Suppose you heat a crystal face and want to know when it roughens, that is, when its height starts to wander without limit over long distances. You might measure the heat capacity and look for the peak. Here is that experiment for an exactly solved model, in which neighbouring columns of atoms always differ in height by one step. The dotted line marks the roughening temperature, $T_R$.

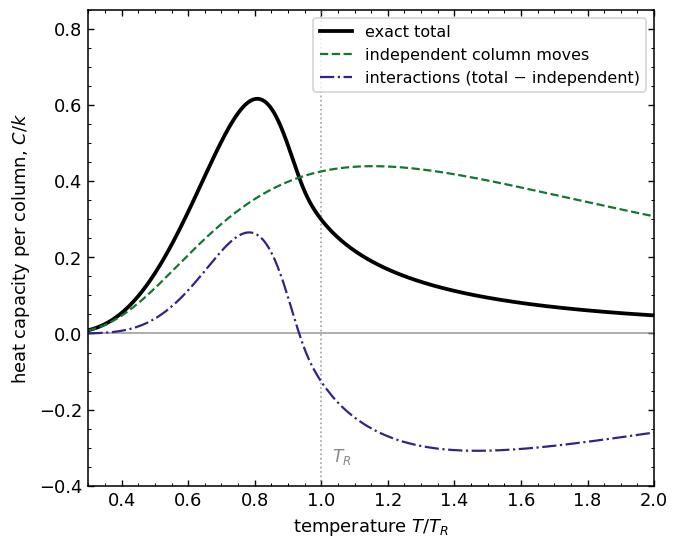

Follow the black curve through the dotted line. Nothing happens there. The free energy does have a singularity at $T_R$, but one so weak that all its temperature derivatives stay finite and continuous. The peak is back here, near $0.8\,T_R$, where the surface is still smooth.

So what is the peak? Try the simplest guess: each column either moves or stays put, at a fixed energy cost, ignoring its neighbours. That is the green dashed curve, and it peaks on the wrong side of the line.

The blue curve is what the guess misses. At low temperature it is positive, because moves help each other. Energy is paid at the corners where four columns meet. One raised column pays at four corners; two diagonal neighbours raised together pay at six, not eight. Excitations therefore arrive earlier than green predicts.

But why does blue then plunge so far below zero? Count entropy. The area under $C/T$, from zero to infinite temperature, is the total entropy gained. For independent columns with two choices each, that is $\ln 2 \approx 0.69\,k$ per column. Real neighbours restrict each other: a raised column prevents the one beside it from dropping. At infinite temperature our surface becomes the famous "square ice" counting problem, whose answer is $\tfrac32\ln\tfrac43 \approx 0.43\,k$. Black has a smaller budget and starts spending it sooner.

How much is left at the dotted line? Read black there: about 0.30. At $2\,T_R$ it is about 0.048, a factor of 6.3 lower, so it falls roughly as $T^{-2.65}$. Integrating $C/T$ for that power law gives $0.30/2.65 \approx 0.11\,k$ still to come. About three quarters of the entropy has already been released before the surface roughens. The green model, at the same temperature, has released only about a third of its own.

That is why black is so low on the right: little disorder remains to be gained. And it tells you what this peak measures. Heat capacity counts local rearrangements, and most of those are available while the surface is still smooth. Roughening concerns how height differences grow over long distances. To find $T_R$ in this model, measure those, and leave the calorimeter alone.